# Maxwell–Wagner relaxation of a two-layer cell dielectric

When a voltage step is applied to a capacitor with two slightly conducting dielectric layers, the permittivities set the first division of the field and the conductivities set the last. In between, charge collects at the interface with a single time constant. The derivation below gives the fields, the interface charge and the current in the external circuit.

## Premises and conventions

1. The capacitor is planar and laterally uniform. Layer 1, of thickness $d_1$, touches the positive electrode. Layer 2, of thickness $d_2$, touches the grounded electrode. Fields and currents count as positive when they point from layer 1 to layer 2.
2. Layer $i$ has a constant absolute permittivity $\varepsilon_i=\kappa_i\varepsilon_0$ and a constant conductivity $\sigma_i>0$. Its conduction current density is $\sigma_iE_i$.
3. The electrodes supply and accept whatever current the layers carry.
4. The layers and their interface are uncharged before the step. An ideal source raises the voltage from 0 to $V>0$ at $t=0$ and then holds it.
5. The fields are quasi-static, so the voltage is the line integral of the electric field.

## Step 1: the field is uniform within each layer

Inside a layer, Gauss's law and charge conservation read

$$
\varepsilon_i\frac{\partial E_i}{\partial x}=\rho,\qquad
\frac{\partial\rho}{\partial t}=-\frac{\partial(\sigma_iE_i)}{\partial x}=-\frac{\sigma_i}{\varepsilon_i}\rho .
$$

The second equation gives $\rho(x,t)=\rho(x,0)\,e^{-\sigma_it/\varepsilon_i}$. Since the bulk starts without charge, it stays without charge, and $E_i$ depends on time alone. The voltage condition is therefore

$$
E_1d_1+E_2d_2=V. \tag{1}
$$

## Step 2: charge balance at the interface

Let $q$ be the free charge per area at the interface. Gauss's law across the interface gives

$$
q=\varepsilon_2E_2-\varepsilon_1E_1. \tag{2}
$$

Layer 1 delivers charge to the interface and layer 2 removes it:

$$
\frac{dq}{dt}=\sigma_1E_1-\sigma_2E_2. \tag{3}
$$

Inserting (2) into (3) and rearranging gives

$$
\sigma_1E_1+\varepsilon_1\frac{dE_1}{dt}
=\sigma_2E_2+\varepsilon_2\frac{dE_2}{dt}\equiv J(t). \tag{4}
$$

Each side is the sum of conduction and displacement current in one layer. This common sum $J$ is also the current density in the external circuit.

## Step 3: one equation for one field

To treat the step itself, let the voltage be a function $v(t)$ for the moment. From (1), $E_2=(v-d_1E_1)/d_2$. Substitution into (4) and multiplication by $d_2$ give

$$
(\varepsilon_1d_2+\varepsilon_2d_1)\frac{dE_1}{dt}
+(\sigma_1d_2+\sigma_2d_1)E_1
=\sigma_2v+\varepsilon_2\frac{dv}{dt}.
$$

With the abbreviations

$$
A=\varepsilon_1d_2+\varepsilon_2d_1,\qquad
B=\sigma_1d_2+\sigma_2d_1,
$$

this becomes

$$
A\frac{dE_1}{dt}+BE_1=\sigma_2v+\varepsilon_2\frac{dv}{dt}. \tag{5}
$$

## Step 4: fields just after the step

Represent the step as a rising ramp from 0 to $V$ of duration $\delta$, and let $\delta$ go to zero. During the ramp the right side of (5) is not negative, so $E_1\ge0$. Dropping the term $BE_1$ from the left side then gives an upper bound:

$$
AE_1\le\sigma_2V\delta+\varepsilon_2V .
$$

The field thus stays bounded as $\delta\to0$. Integrating (5) over the ramp, the terms with $BE_1$ and $\sigma_2v$ vanish in proportion to $\delta$, while the last term contributes $\varepsilon_2V$. Hence, with (1),

$$
E_1(0^+)=\frac{\varepsilon_2V}{A},\qquad
E_2(0^+)=\frac{\varepsilon_1V}{A},\qquad
\frac{E_1(0^+)}{E_2(0^+)}=\frac{\varepsilon_2}{\varepsilon_1}. \tag{6}
$$

By (2), these fields correspond to $q(0^+)=0$: conduction has had no time to charge the interface.

## Step 5: final fields and time constant

For $t>0$ the voltage is constant, and (5) reduces to

$$
A\frac{dE_1}{dt}+BE_1=\sigma_2V .
$$

Setting the derivative to zero, and using (1) for the second field, gives the steady state

$$
E_{1\infty}=\frac{\sigma_2V}{B},\qquad
E_{2\infty}=\frac{\sigma_1V}{B},\qquad
\frac{E_{1\infty}}{E_{2\infty}}=\frac{\sigma_2}{\sigma_1}. \tag{7}
$$

The deviation $u=E_1-E_{1\infty}$ obeys $A\,du/dt=-Bu$, so it decays exponentially with

$$
\boxed{\tau=\frac{A}{B}
=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{\sigma_1d_2+\sigma_2d_1}} \tag{8}
$$

By (1), the deviation of $E_2$ is $-d_1u/d_2$ and decays with the same time constant. Both fields therefore follow

$$
E_i(t)=E_{i\infty}+\left[E_i(0^+)-E_{i\infty}\right]e^{-t/\tau}. \tag{9}
$$

Dividing numerator and denominator of (8) by $d_1d_2$ gives a circuit form:

$$
\tau=\frac{\varepsilon_1/d_1+\varepsilon_2/d_2}{\sigma_1/d_1+\sigma_2/d_2}.
$$

The numerator is the sum of the two layer capacitances per area, and the denominator is the sum of the two conductances per area. The sums arise because the source fixes both electrode potentials: a change of the interface potential acts on both layers in parallel.

## Step 6: direction of the field shift and interface charge

Define

$$
\Delta=\sigma_1\varepsilon_2-\sigma_2\varepsilon_1 .
$$

Subtracting (7) from (6) gives

$$
E_1(0^+)-E_{1\infty}
=V\frac{\varepsilon_2B-\sigma_2A}{AB}
=\frac{Vd_2\Delta}{AB},
\qquad
E_2(0^+)-E_{2\infty}=-\frac{Vd_1\Delta}{AB}. \tag{10}
$$

In the first numerator the two terms with $\sigma_2\varepsilon_2d_1$ cancel. If $\Delta>0$, which means $\varepsilon_1/\sigma_1<\varepsilon_2/\sigma_2$, the field falls in layer 1 and rises in layer 2. If $\Delta=0$, the initial and final fields coincide and there is no relaxation.

Inserting (9) into (2), with $q(0^+)=0$, gives

$$
q(t)=q_\infty\left(1-e^{-t/\tau}\right),\qquad
q_\infty=\varepsilon_2E_{2\infty}-\varepsilon_1E_{1\infty}=\frac{V\Delta}{B}. \tag{11}
$$

## Step 7: current in the external circuit

Evaluate $J$ in layer 1. By (9), the time derivative multiplies the decaying part of $E_1$ by $-1/\tau=-B/A$. Therefore

$$
J(t)=\sigma_1E_{1\infty}
+\left(\sigma_1-\frac{\varepsilon_1B}{A}\right)
\frac{Vd_2\Delta}{AB}\,e^{-t/\tau}.
$$

The bracket equals $(\sigma_1A-\varepsilon_1B)/A=d_1\Delta/A$, because the terms with $\sigma_1\varepsilon_1d_2$ cancel. The result is

$$
J(t)=J_\infty+J_r\,e^{-t/\tau},\qquad
J_\infty=\frac{\sigma_1\sigma_2V}{B},\qquad
J_r=\frac{Vd_1d_2\Delta^2}{A^2B}. \tag{12}
$$

Since $\Delta$ enters squared, the relaxation current cannot oppose the steady leakage, whichever layer conducts better. Integrating its exponential from 0 to infinity gives the charge per area that the source supplies in addition to the steady leakage:

$$
Q_r=J_r\tau=\frac{Vd_1d_2\Delta^2}{AB^2}. \tag{13}
$$

The prompt charge per area, delivered during the step, is $Q_0=\varepsilon_1E_1(0^+)=\varepsilon_1\varepsilon_2V/A$. The ratio of the two is

$$
\frac{Q_r}{Q_0}=\frac{d_1d_2\Delta^2}{\varepsilon_1\varepsilon_2B^2}. \tag{14}
$$

## Numerical illustration: TiO₂ with Al₂O₃

Take 8 nm of TiO₂ as layer 1 and 1 nm of Al₂O₃ as layer 2, at 350 K, with a step of 0.5 V. The model treats the layers as rutile and corundum with their $c$ axes along the field. The compiled static dielectric constants for this direction are $\kappa_1=$ 170 (Crystal data cards) and $\kappa_2=$ 11.614 (Stokey 2021). Their temperatures are not stated, and the model adopts them at 350 K.

The conductivities at this temperature are assumed: $\sigma_1=$ 10⁻⁹ S/m and $\sigma_2=$ 10⁻¹² S/m. The times, final fields and currents below are therefore results of the model.

Equation (8) gives $\tau=$ 2.31 s. Equations (6), (7) and (9) give these fields:

| Time | $E_1$ in TiO₂ (V/µm) | $E_2$ in Al₂O₃ (V/µm) |
|---|---|---|
| $0^+$ | 22.1 | 323 |
| $\tau$ | 8.44 | 432 |
| $\infty$ | 0.496 | 496 |

The voltage across the Al₂O₃ rises from 0.323 V to 0.496 V. The interface charge in (11) approaches 3.14 × 10¹³ positive elementary charges per cm².

In the external circuit, the relaxation current starts at $J_r=$ 7.52 × 10⁻⁷ A/cm², above the steady leakage $J_\infty=$ 4.96 × 10⁻⁸ A/cm². By (12), the two parts become equal at

$$
t_\times=\tau\ln\frac{J_r}{J_\infty},
$$

which is 6.28 s here. A current reading taken at that moment is twice the steady leakage. By (14), the source supplies 0.522 times the prompt charge as relaxation charge, in addition to the steady leakage.

The current density in the external circuit is plotted on a logarithmic scale against the time after the step, together with its two parts, for 8 nm of TiO₂ and 1 nm of Al₂O₃ at 0.5 V, with the assumed conductivities $\sigma_1=$ 10⁻⁹ S/m and $\sigma_2=$ 10⁻¹² S/m. The relaxation part falls along a straight line and crosses the steady leakage at $t_\times$. Before the crossing most of the current is relaxation current, and after it the total levels off towards $J_\infty$.

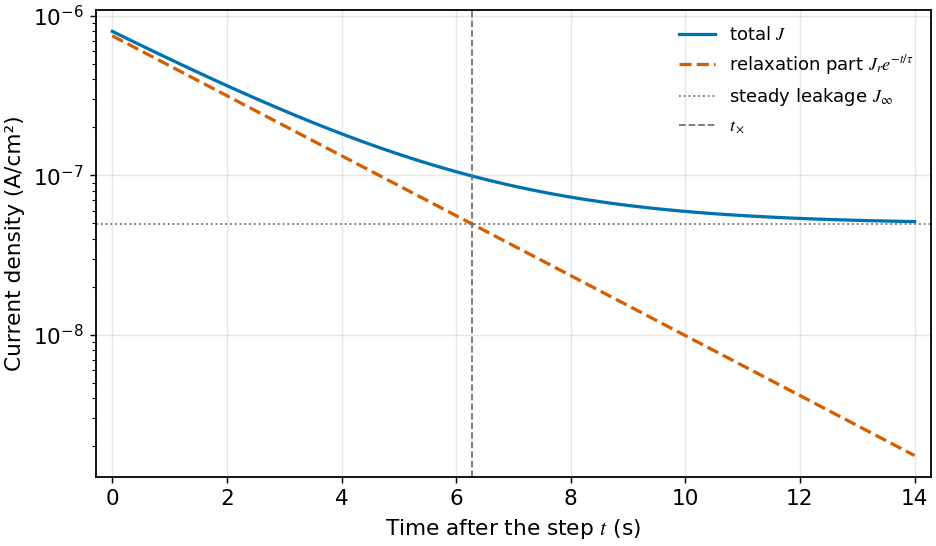

